# Escape of a void from an unbonded patch

## Problem

Aluminium under hydrostatic tension $\sigma$ lies beneath flat, rigid silicon nitride. The two are unbonded on a circular patch of radius $R$ = 15 nm. Elsewhere, separating them costs the work of adhesion $W$ per unit area.

Assumed model parameters, on which all results rest:

- isotropic metal surface energy $g$ = 1.0 J/m²;
- $W$ = 0.5 J/m² (weak bond) or 1.5 J/m² (strong bond).

Compiled room-temperature values:

- Al stiffness: $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa (Blaschke);
- linear expansion: $\alpha_{\rm Al}$ = 23.1 ppm/K, $\alpha_{\rm Si}$ = 2.6 ppm/K (Kaye and Laby).

1. Find the tension $\sigma_c$ above which a void on the patch grows without limit.
2. Find the void's fate at $\sigma$ = 125 MPa.
3. Find the cooling from a stress-free state that produces $\sigma_c$. Assume the encased metal stays elastic and follows a silicon substrate's thermal strain in all three directions.

## Solution

**Premises.** Diffusion keeps the void a spherical cap centred on the patch. Removed atoms join grain boundaries, where the tension does work $\sigma$ per unit volume. The metal is large enough that growth leaves $\sigma$ constant. Changes of elastic energy and thermal activation are omitted.

**Geometry.** Base radius $a$, height $h$, contact angle $\theta$ measured inside the void:

$$h=a\tan\frac{\theta}{2},\qquad A=\pi(a^2+h^2),\qquad V=\frac{\pi h}{6}(3a^2+h^2).$$

**Energy.** Start from the flat, empty patch. Debonding out to $a\ge R$ costs $\pi W(a^2-R^2)$; bulging costs $g(A-\pi a^2)$. The free energy is

$$G=\pi g h^2+\pi W(a^2-R^2)-\sigma V.$$

**Rim.** At fixed $V$, $dh/da=-2ah/(a^2+h^2)=-\sin\theta$, so

$$\left(\frac{\partial G}{\partial a}\right)_V=2\pi a\,[W-g(1-\cos\theta)].$$

For $0<W<2g$ this vanishes at the equilibrium angle $q$:

$$\cos q=1-W/g.$$

Inside the patch $W=0$, the derivative is negative, and the rim spreads to $R$. Outside, it is positive for $\theta<q$. The rim is therefore pinned at $R$ until $\theta$ reaches $q$.

**Growth.** The rim is either fixed or in equilibrium, so its motion adds nothing to $dG/dV$:

$$\frac{dG}{dV}=\sigma_{\rm eq}-\sigma,\qquad \sigma_{\rm eq}=\frac{4gh}{a^2+h^2}=\frac{2g\sin\theta}{a}.$$

As $V$ increases there are two stages:

- Pinned: $a=R$, $\theta$ rises from 0 to $q$, and $\sigma_{\rm eq}=2g\sin\theta/R$.
- Spreading: $\theta=q$, $a$ rises, and $\sigma_{\rm eq}=2g\sin q/a$ falls.

**1. Threshold.** Unlimited growth needs $\sigma$ above the maximum of $\sigma_{\rm eq}$. This lies at the hemisphere if the pinned stage reaches it, otherwise at depinning:

$$\boxed{\sigma_c=\begin{cases}2g/R, & q\ge\pi/2,\\ 2g\sin q/R, & q<\pi/2.\end{cases}}$$

Strong bond: $q$ = 120°, so

$\sigma_c$ = 2 × (1.0 J/m²)/(15 nm) = 133 MPa.

Weak bond: $q$ = 60°, so

$\sigma_c$ = (133 MPa) × 0.866 = 115 MPa.

Raising $W$ beyond $g$ leaves the threshold unchanged.

**2. At 125 MPa.** Weak bond: $\sigma>\sigma_c$, and the void escapes.

Strong bond: $\sigma<\sigma_c$, and growth stops where $\sin\theta=\sigma R/2g$ = 0.9375. Then $\theta$ = 69.6° and $h$ = 10.4 nm. This state is stable because $\sigma_{\rm eq}$ rises with $V$ there.

The equilibrium tension $\sigma_{\rm eq}$ is plotted against the void height $h/R$, which increases with $V$, for both bonds at $R$ = 15 nm and $g$ = 1.0 J/m². The curves coincide until the weak bond depins at $h/R$ = 0.577, where its curve peaks at 115 MPa, below the applied 125 MPa. The strong-bond curve rises through the applied tension at $h/R$ = 0.70, where growth stops, and reaches its maximum of 133 MPa at the hemisphere, $h=R$, before depinning at $h/R$ = 1.73.

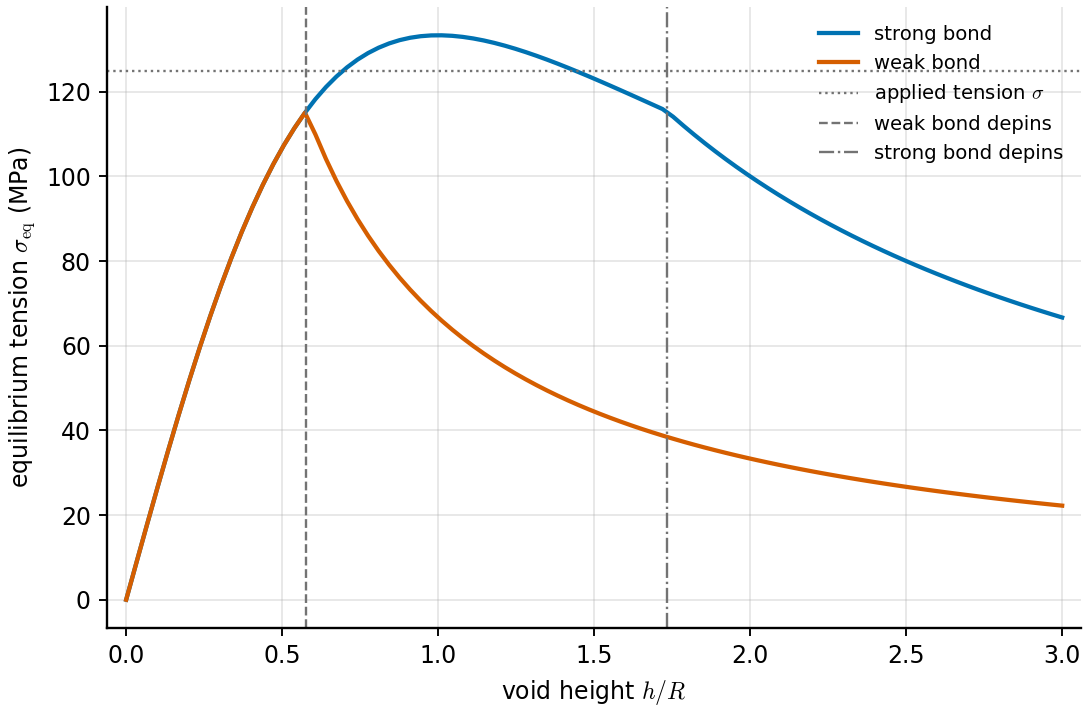

**3. Cooling.** A temperature drop $\Delta T$ imposes the elastic strain $(\alpha_{\rm Al}-\alpha_{\rm Si})\Delta T$ along each axis. Hooke's law for a cubic crystal gives

$$\sigma=(C_{11}+2C_{12})(\alpha_{\rm Al}-\alpha_{\rm Si})\,\Delta T.$$

The slope is 4.67 MPa/K. Dividing $\sigma_c$ by it gives $\Delta T$ = 24.8 K for the weak bond and 28.6 K for the strong bond.